# Correlation exponents of the spinful Luttinger liquid

## Statement

**Premises.** $N$ electrons move on a ring of length $L$, with Fermi wave number $k_F=\pi N/2L$. The charge ($\rho$) and spin ($\sigma$) modes are gapless, with velocities $v_\rho,v_\sigma>0$. The charge Luttinger parameter $K\equiv K_\rho$ is normalised to 1 for free electrons. The Hamiltonian is invariant under SU(2) spin rotations and has no umklapp term. Backscattering has a small dimensionless strength $g_0>0$ at the short-distance cutoff $a$ and is treated to leading order in its running value $g$. Equations (6) and (9) define $K$ and $g$.

**Exponents.** At zero temperature, for $L\to\infty$ and $g_0\ln(x/a)\gg1$, the equal-time correlation functions have the envelopes

$$x^{-\eta}\,\ln^{\gamma}(x/a),\qquad \eta=2(\Delta_\rho+\Delta_\sigma),$$

where $\Delta_\rho$ and $\Delta_\sigma$ are the charge and spin parts of the scaling dimension.

| Channel | $\Delta_\rho$ | $\Delta_\sigma$ | $\eta$ | $\gamma$ | $\eta$ at $K=1/2$ |
|---|---|---|---|---|---|
| $2k_F$ charge-density wave (CDW) | $K/2$ | $1/2$ | $1+K$ | $-3/2$ | $3/2$ |
| $2k_F$ spin-density wave (SDW) | $K/2$ | $1/2$ | $1+K$ | $1/2$ | $3/2$ |
| $4k_F$ density | $2\cdot K$ | $0$ | $4\cdot K$ | $0$ | $2$ |
| Singlet pairing | $\frac{1}{2K}$ | $1/2$ | $1+1/K$ | $-3/2$ | $3$ |
| Triplet pairing | $\frac{1}{2K}$ | $1/2$ | $1+1/K$ | $1/2$ | $3$ |

Among these five channels, the slowest decay belongs to the $4k_F$ density for $K<1/3$, to the SDW for $1/3<K<1$, and to triplet pairing for $K>1$. The $2k_F$ part of the nuclear relaxation rate $1/T_1$ scales with temperature as $T^{K}$, times the square root of a logarithm.

**Finite ring.** Take periodic boundary conditions and $N/2$ odd, so that the ground state is a closed shell with no current and no spin. At $g=0$ the operator of each channel leads from this state to a level at the energy

$$\delta E=\varepsilon_\rho\Delta_\rho+\varepsilon_\sigma\Delta_\sigma,\qquad \varepsilon_\nu=\frac{2\pi\hbar v_\nu}{L},\tag{1}$$

with the chemical-potential term subtracted. Here $\varepsilon_\nu$ is the lowest sound quantum of the mode $\nu=\rho,\sigma$. The smooth and $4k_F$ parts of the connected density correlation are

$$C(x)=-\frac{K}{\pi^2d^2}+A\,\frac{\cos 4k_Fx}{d^{4K}},\qquad d=\frac L\pi\sin\frac{\pi x}{L},\tag{2}$$

with an amplitude $A$ that depends on the model.

**Smallest model.** Two electrons on a four-site Hubbard ring with $U=\infty$ reproduce the $4k_F$ level, the pair level and Eq. (2) with $K=1/2$, without finite-size correction. The value of $K$ read from the $2k_F$ level tends to $1/2$ as the ring grows.

## Two electrons on a ring at infinite repulsion

### Spectrum

With the lattice constant as the unit of length, the Hamiltonian is

$$H=-t\sum_{j=1}^{L}\sum_{s}P\left(c^\dagger_{j+1,s}c_{j,s}+\text{h.c.}\right)P,\qquad t>0.$$

The boundary condition is periodic, $s$ labels the spin, and $P$ removes doubly occupied sites. For two electrons $k_F=\pi/L$. Four sites are the fewest on which a further pair can be added.

The spatial amplitude $\psi(x_1,x_2)$ vanishes at $x_1=x_2$. It is symmetric for a singlet and antisymmetric for a triplet. In the region $x_1\le x_2\le x_1+L$ the solution is

$$\psi=e^{i(k_1x_1+k_2x_2)}-e^{i(k_2x_1+k_1x_2)},\qquad E=-2t(\cos k_1+\cos k_2),\tag{3}$$

with total wave number $k_1+k_2$. Periodicity requires $\psi(x_2,x_1+L)=\pm\psi(x_1,x_2)$, with the upper sign for the singlet. Hence $e^{ik_1L}=e^{ik_2L}=\mp1$. The two distinct wave numbers are odd multiples of $\pi/L$ in a singlet and even multiples in a triplet.

For $L=4$ this gives six singlets and six triplets, which exhaust the 24 states. The singlet energies are $-2\sqrt2\,t$, $0$ (four times) and $2\sqrt2\,t$. The triplet energies are $-2t$, $0$ and $2t$, each twice. For any $L\ge4$ the ground state is the singlet $(k_1,k_2)=(-\pi/L,\pi/L)$, with $E_0=-4t\cos(\pi/L)$.

### Dimensions from the levels

On an open chain the hopping preserves the sequence of the spins, and the energy does not depend on that sequence. Thus $v_\sigma=0$ at $U=\infty$, and we compare the ring with Eq. (1) at $\varepsilon_\sigma=0$, where $\delta E/\varepsilon_\rho=\Delta_\rho$.

**Sound quantum.** Raising $k_2$ by one step gives the singlet $(-\pi/L,3\pi/L)$, with wave number $2\pi/L$. Its excitation energy is

$$\varepsilon_\rho=2t\left(\cos\frac\pi L-\cos\frac{3\pi}L\right)=4t\sin\frac\pi L\,\sin\frac{2\pi}L .$$

**The $4k_F$ level.** Raising both wave numbers by one step gives the singlet $(\pi/L,3\pi/L)$, with wave number $4k_F$. The cosine is even, so this state has the same energy as the sound quantum, and $\Delta_\rho=1$.

**The pair level.** On four sites the empty ring and the full ring both have zero energy, because no electron can hop. The mean cost of adding and of removing a pair, in which the chemical potential cancels, is

$$\delta E=\tfrac12\left[E(N{=}4)+E(N{=}0)\right]-E_0=2\sqrt2\,t=\varepsilon_\rho .$$

Again $\Delta_\rho=1$.

**The $2k_F$ level.** The triplet $(0,2\pi/L)$ has wave number $2k_F$ and spin 1, the quantum numbers of the SDW. Its excitation energy is $4t\cos(\pi/L)\,[1-\cos(\pi/L)]$, so that

$$\frac{\delta E}{\varepsilon_\rho}=\frac{1}{4\cos^2(\pi/2L)}\;\longrightarrow\;\frac14\qquad(L\to\infty).\tag{4}$$

On four sites $E_0/t$ = −2.828 and $\varepsilon_\rho/t$ = 2.828. Each level yields its own value of $K$:

| Level | $\delta E/t$ | $\delta E/\varepsilon_\rho$ | General $\Delta_\rho$ | Inferred $K$ |
|---|---|---|---|---|
| $4k_F$ | 2.828 | 1.000 | $2\cdot K$ | 0.500 |
| Pair | 2.828 | 1.000 | $\frac{1}{2K}$ | 0.500 |
| $2k_F$ | 0.828 | 0.293 | $K/2$ | 0.586 |

The first two rows agree on $K=1/2$. The product of their dimensions is 1, as the general statement requires for every $K$. By Eq. (4), the value in the third row falls to 0.520 on eight sites and 0.505 on sixteen.

### Density correlation

The ground-state amplitude is proportional to $|\sin[\pi(x_1-x_2)/L]|$. Let $n_x$ be the occupation of site $x$, with mean $2/L$. The normalisation $\sum_{x\ne0}\langle n_xn_0\rangle=2/L$ gives $\langle n_xn_0\rangle=(4/L^2)\sin^2(\pi x/L)$ for $x\neq0$. Subtracting $(2/L)^2$ leaves

$$C(x)=-\frac{4}{L^2}\cos^2\frac{\pi x}{L}=-\frac{1}{2\pi^2d^2}+\frac{\cos4k_Fx}{2\pi^2d^2},\tag{5}$$

where the second form uses $1-\cos4y=8\sin^2y\cos^2y$. This is Eq. (2) with $A=1/(2\pi^2)$. The coefficient of the smooth term gives $K=1/2$, and the oscillating term has the power $4\cdot K=2$. There is no $2k_F$ term, so the CDW amplitude vanishes at $U=\infty$. On four sites the two terms give $C(1)=-\tfrac1{16}-\tfrac1{16}=-\tfrac18$ and $C(2)=-\tfrac1{32}+\tfrac1{32}=0$.

The second form of Eq. (5) extends to $N$ electrons. Hopping preserves the cyclic order of the spins, so an eigenstate of the cyclic spin shift enters through a boundary phase, as in Eq. (3). The amplitude is then a determinant of $N$ plane waves. For $N$ consecutive wave numbers Wick's theorem gives

$$C(x)=-\frac{\sin^2(\pi Nx/L)}{L^2\sin^2(\pi x/L)}=-\frac{1-\cos4k_Fx}{2\pi^2d^2},$$

whatever the boundary phase. The value $K=1/2$ therefore holds for the infinite chain at every density $0<N/L<1$.

## Proof of the general statement

### Powers

At $g=0$ the Luttinger liquid consists of two free fields,

$$H_0=\sum_{\nu=\rho,\sigma}\frac{\hbar v_\nu}{2\pi}\int_0^L dx\left[K_\nu(\partial_x\theta_\nu)^2+\frac{(\partial_x\phi_\nu)^2}{K_\nu}\right],\tag{6}$$

with $[\phi_\nu(x),\partial_y\theta_{\nu'}(y)]=i\pi\delta_{\nu\nu'}\delta(x-y)$. The smooth part of the density fluctuation is $-(\sqrt2/\pi)\,\partial_x\phi_\rho$. For direction of motion $r=\pm$ and spin $s=\pm$, the bosonisation identity reads, up to Klein factors,

$$\psi_{r,s}\propto\exp\left\{irk_Fx-\frac{i}{\sqrt2}\left[r\phi_\rho-\theta_\rho+s(r\phi_\sigma-\theta_\sigma)\right]\right\}.$$

Each Fourier mode $q\neq0$ of Eq. (6) is an oscillator of frequency $v_\nu|q|$, with ground-state variance $\langle|\phi_{\nu,q}|^2\rangle=\pi K_\nu/2|q|$. Summing over $q=2\pi m/L$ with the cutoff factor $e^{-|q|a}$ gives

$$\left\langle[\phi_\nu(x)-\phi_\nu(0)]^2\right\rangle=K_\nu\sum_{m=1}^\infty\frac{1-\cos(2\pi mx/L)}{m}\,e^{-2\pi ma/L}=\frac{K_\nu}{2}\ln\left[1+\frac{\sin^2(\pi x/L)}{\sinh^2(\pi a/L)}\right].$$

For $d\gg a$ this becomes $K_\nu\ln(d/a)$. The same result holds for $\theta_\nu$ with $K_\nu$ replaced by $1/K_\nu$. The ground state is Gaussian, so for real $b$

$$\left\langle e^{ib\phi_\nu(x)}e^{-ib\phi_\nu(0)}\right\rangle=\left(\frac ad\right)^{b^2K_\nu/2},\qquad \left\langle e^{ib\theta_\nu(x)}e^{-ib\theta_\nu(0)}\right\rangle=\left(\frac ad\right)^{b^2/2K_\nu}.\tag{7}$$

Inserting the bosonisation identity into the operators and applying Eq. (7) to each sector gives the following exponents.

| Operator | Channel | Boson form | $\eta$ |
|---|---|---|---|
| $\psi^\dagger_{+,s}\psi_{-,s}$ | CDW, longitudinal SDW | $e^{i\sqrt2(\phi_\rho+s\phi_\sigma)}$ | $K+K_\sigma$ |
| $\psi^\dagger_{+,s}\psi_{-,-s}$ | transverse SDW | $e^{i\sqrt2(\phi_\rho-s\theta_\sigma)}$ | $K+1/K_\sigma$ |
| $\psi_{+,s}\psi_{-,-s}$ | singlet, triplet with $S_z=0$ | $e^{i\sqrt2(\theta_\rho-s\phi_\sigma)}$ | $1/K+K_\sigma$ |
| $\psi_{+,s}\psi_{-,s}$ | triplet with $S_z=\pm1$ | $e^{i\sqrt2(\theta_\rho+s\theta_\sigma)}$ | $1/K+1/K_\sigma$ |
| $\prod_s\psi^\dagger_{+,s}\psi_{-,s}$ | $4k_F$ density | $e^{i\sqrt8\,\phi_\rho}$ | $4\cdot K$ |

The first two operators also carry the factor $e^{-2ik_Fx}$, and the last carries $e^{-4ik_Fx}$. SU(2) symmetry requires the longitudinal and transverse SDW to decay alike. Hence $K_\sigma=1/K_\sigma=1$, which gives the stated powers. The smooth density correlation is $\pi^{-2}\partial_x^2(K\ln d)=-K/(\pi^2d^2)$, which completes Eq. (2).

### Levels

Add $\delta N$ electrons to the closed-shell ground state, and let right movers outnumber left movers by $M$. The fields acquire the uniform gradients $\partial_x\phi_\rho=-\pi\,\delta N/(\sqrt2L)$ and $\partial_x\theta_\rho=\pi M/(\sqrt2L)$. By Eq. (6) their energy is

$$\varepsilon_\rho\left(\frac{\delta N^2}{8K}+\frac{KM^2}{8}\right).\tag{8}$$

The $2k_F$, $4k_F$ and pair operators have $(|\delta N|,|M|)=(0,2)$, $(0,4)$ and $(2,0)$. The bracket takes the values $K/2$, $2\cdot K$ and $\frac{1}{2K}$, which are the dimensions $\Delta_\rho$. The same calculation for the differences between up and down spins gives $\varepsilon_\sigma/2$ for each two-fermion operator and zero for the $4k_F$ operator. This proves Eq. (1).

### Logarithms from four spin states

Let $\mathbf J_\pm(x)$ be the spin densities of right and left movers, in units of $\hbar$, and $\mathbf S_\pm$ their integrals over the ring. Backscattering adds

$$H'=-2\pi\hbar v_\sigma\,g\int_0^L dx\;\mathbf J_+\cdot\mathbf J_- .\tag{9}$$

Fourier components with $q\ne0$ change the unperturbed energy, so the first-order shift comes from the uniform part, $-\varepsilon_\sigma g\,\mathbf S_+\cdot\mathbf S_-$. By Eq. (1), a dimension therefore shifts by $-g\lambda$, where

$$\lambda=\tfrac12\left[S(S+1)-S_+(S_++1)-S_-(S_-+1)\right]$$

is the eigenvalue of $\mathbf S_+\cdot\mathbf S_-$ at total spin $S$.

Each two-fermion operator has $S_+=S_-=1/2$, so its spin problem has four states. The singlet, with $\lambda=-3/4$, belongs to the CDW and to singlet pairing. The triplet, with $\lambda=1/4$, belongs to the SDW and to triplet pairing. The $4k_F$ operator contains no spin field and has $\lambda=0$.

The same rule fixes the flow of $g$ with $\ell=\ln(x/a)$. The operator $\mathbf J_+\cdot\mathbf J_-$ has $S_+=S_-=1$ and $S=0$, so $\lambda=-2$ and its dimension is $2+2g$. The derivative of $dg/d\ell$ with respect to $g$ equals 2 minus this dimension. Since $g=0$ is a fixed point,

$$\frac{dg}{d\ell}=-g^2,\qquad g(\ell)=\frac{g_0}{1+g_0\ell}.$$

By the Callan–Symanzik equation a correlation function decays as the exponential of $-2$ times the integral of its running dimension over $\ell$. The power law is thus multiplied by

$$\exp\left(2\lambda\int_0^\ell g\,d\ell'\right)=(1+g_0\ell)^{2\lambda}.\tag{10}$$

For $g_0\ell\gg1$ this gives $\gamma=2\lambda$, that is $-3/2$ for the singlets and $1/2$ for the triplets.

### Dominant correlation

The inequality $4\cdot K<1+K$ holds for $K<1/3$, and $1+1/K<1+K$ holds for $K>1$. In each of the three resulting ranges the smallest exponent of the five channels lies below 2, the power of the smooth term. Where a singlet and a triplet share a power, Eq. (10) makes the triplet decay more slowly. This proves the stated order.

The decay exponent $\eta$ of each channel is plotted against $K$ at $K_\sigma=1$, with a horizontal line at the power 2 of the smooth term. The lowest curve gives the slowest decay, and it changes from the $4k_F$ density to the density waves at $K=1/3$ and from these to pairing at $K=1$. The SDW and CDW share one curve, as do triplet and singlet pairing, since within each pair the envelopes differ only in the logarithm of Eq. (10).

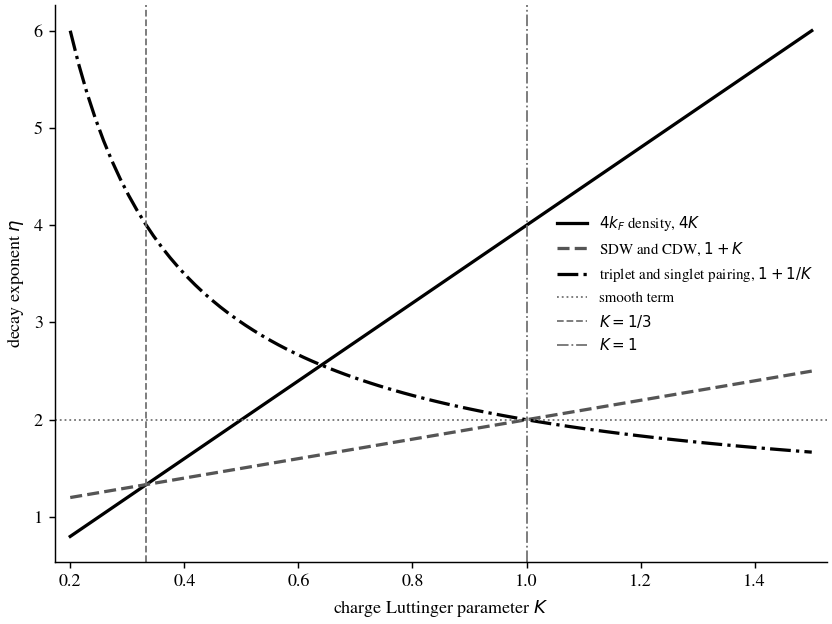

### Nuclear relaxation

Take a nucleus coupled to the local electron spin, in the limit of zero Larmor frequency, with $k_BT\ll\hbar v_\nu/a$ for both modes. Then $1/T_1$ is proportional to the real-time integral of the local transverse spin correlation.

At temperature $T$, imaginary time $\tau$ is periodic with period $\hbar/k_BT$. Exchanging space and imaginary time in Eq. (7) gives the local correlation

$$G(\tau)\propto\left[\frac{T}{\sin(\pi k_BT\tau/\hbar)}\right]^{\eta}.$$

This function is analytic for $0<\operatorname{Re}\tau<\hbar/k_BT$. The real-time contour can therefore be moved to the middle of that strip, where the sine becomes a hyperbolic cosine:

$$\frac1{T_1}\propto T^{\eta-1}\int_{-\infty}^{\infty}\frac{du}{\cosh^\eta u}=T^{\eta-1}B\!\left(\frac\eta2,\frac12\right).$$

Here $B$ is Euler's beta function. For the SDW $\eta=1+K$. The flow of $g$ stops at $\ell=\ln(T_0/T)$, with $k_BT_0=\hbar v_\sigma/a$, so that

$$\left(\frac1{T_1}\right)_{2k_F}\propto T^{K}\left[1+g_0\ln\frac{T_0}{T}\right]^{1/2}.$$

## Numbers at $K=1/2$

Combine the charge dimensions of the four-site ring with the spin dimensions that SU(2) symmetry fixes for $v_\sigma>0$. The resulting exponents are 2.00 for the $4k_F$ density and 3.00 for pairing, equal to the general values. The $2k_F$ exponent is 1.59, and by Eq. (4) it tends to the general value $3/2$ as $L$ grows.

A liquid with $K=1/2$ and $v_\sigma>0$ lies in the range where the SDW decays most slowly of the five channels, with envelope $x^{-3/2}\ln^{1/2}(x/a)$ for $g_0\ln(x/a)\gg1$. Its $2k_F$ relaxation rate varies as $T^{1/2}\ln^{1/2}(T_0/T)$ for $T\to0$. For an assumed model coupling $g_0$ = 0.2 and a distance $x/a$ = 1000, Eq. (10) multiplies the SDW correlation by 1.54 and the CDW correlation by 0.272. The ratio of these factors, $(1+g_0\ell)^2$, is 5.67.